Composition bias from same-species pile-up in atom probe tomography

Result

In a model time-of-flight detector, the number of ions of species i arriving per pulse is Poisson distributed with constant mean m_i, independently of other species. The ions are monatomic. Each species has one arrival window, a hit in one window does not block another, and all hits within a window merge into one count. The mean counts per pulse c_i and the atomic fractions x_i among the arrivals then obey

c_i = 1 − exp(−m_i),  m_i = −ln(1 − c_i),  x_i = m_i/Σ_j m_j.  (1)

The logarithm is taken for each species before summing.

For GaAs, take the assumed means m_Ga = 0.3 and m_As = 0.2, which give c_Ga = 0.259 and c_As = 0.181. Write M = m_Ga + m_As, C = c_Ga + c_As and x = m_Ga/M.

Wrong attempt

The following reasoning is wrong; primes mark its results. Add the counts, C = 0.440, and correct the total for pile-up:

M′ = −ln(1 − C) = 0.581.  (2)

Then share this total in proportion to the counts, m′_i = M′c_i/C. The gallium fraction comes out as

x′ = m′_Ga/M′ = c_Ga/C = 0.588.  (3)

Symptom

M′ cancels in (3), so the supposed correction returns the raw count fraction. Moreover, tripling both means gives C = 1.04, above 1, for which (2) has no real value although the experiment is well defined.

Faulty line

Line (2) treats C as the probability that a pulse yields at least one hit. But a pulse containing both species yields two counts, because they arrive at different times. By independence, the probability of at least one hit is

1 − exp(−M) = C − c_Ga c_As.  (4)

Line (2) omits the product, and the proportional sharing then imposes one correction factor on species that need different ones.

Mended derivation

Separate the windows first. Window i receives n ions with probability exp(−m_i) m_iⁿ/n! and registers one count whenever n ≥ 1. Its mean count is therefore one minus the probability of n = 0, so c_i = 1 − exp(−m_i). Inverting gives m_i, and since each ion carries one atom, normalising gives x_i. This proves (1).

Here (1) returns x = 0.600. The arrival fraction equals the specimen's composition if atoms of both elements reach the detector with equal probability. For stoichiometric GaAs the assumed unequal means violate this condition, so x differs from 1/2 even after correction.

Size of the error

By (4), 1 − C = exp(−M) − c_Ga c_As. Hence, for C < 1,

M′ − M = −ln[1 − c_Ga c_As exp(M)] > 0.

In the model the total is overestimated by 16.1 %.

The counted share c_i/m_i = ∫₀¹ exp(−m_i s) ds decreases with m_i: it is 86.4 % for gallium and 90.6 % for arsenic. Thus (3) understates the majority species. Expanding c_i = m_i(1 − m_i/2 + …) at fixed x gives

x′ − x = −x(1 − x)(m_Ga − m_As)/2 + O(M²).

The leading term predicts a gallium deficit of 1.20 percentage points. The full expressions give 58.84 % instead of 60.00 %, a deficit of 1.16 percentage points.

The error x′ − x is plotted against x, in full and to leading order, with the total mean held at the example's M = 0.50 and at the tripled value M = 1.5. It vanishes for a pure element and at x = 1/2, and everywhere else it pulls the apparent composition towards equal shares. The leading term stays close to the full result for both totals, so the error grows nearly in proportion to M over this range.

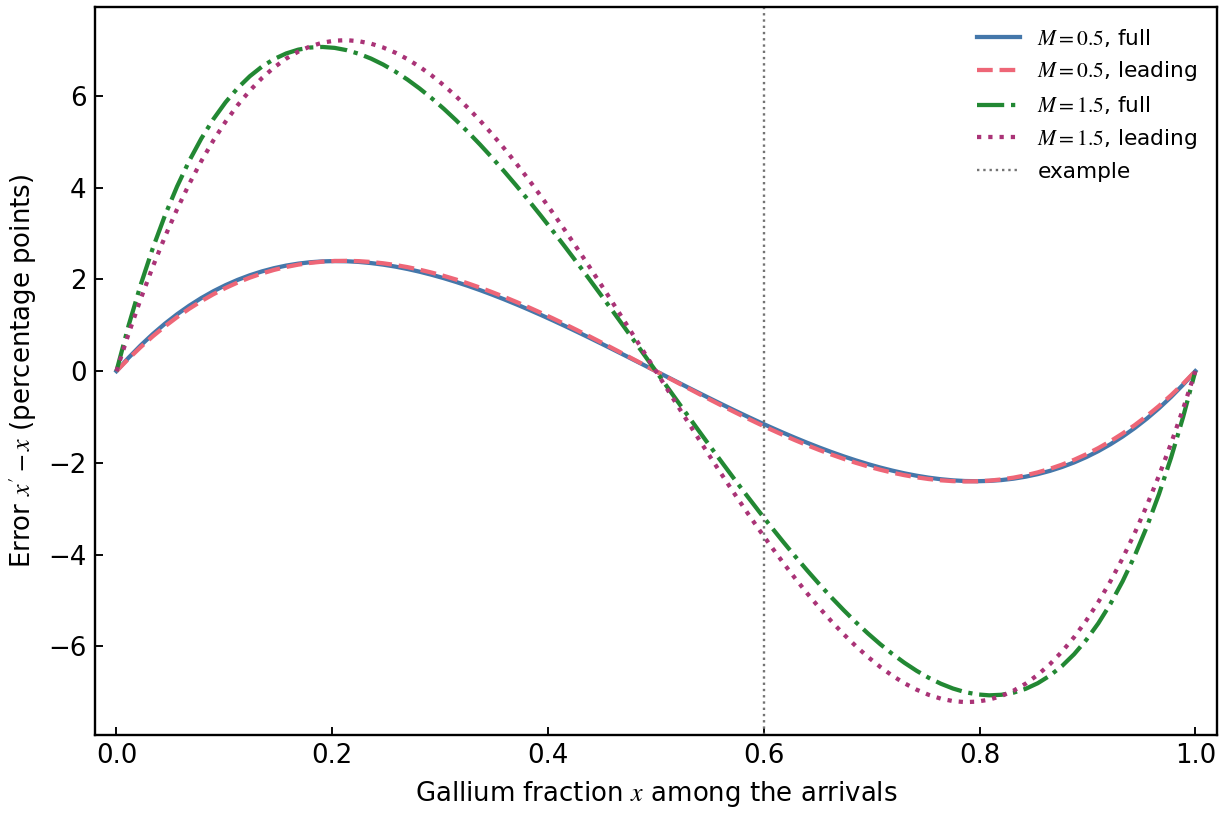

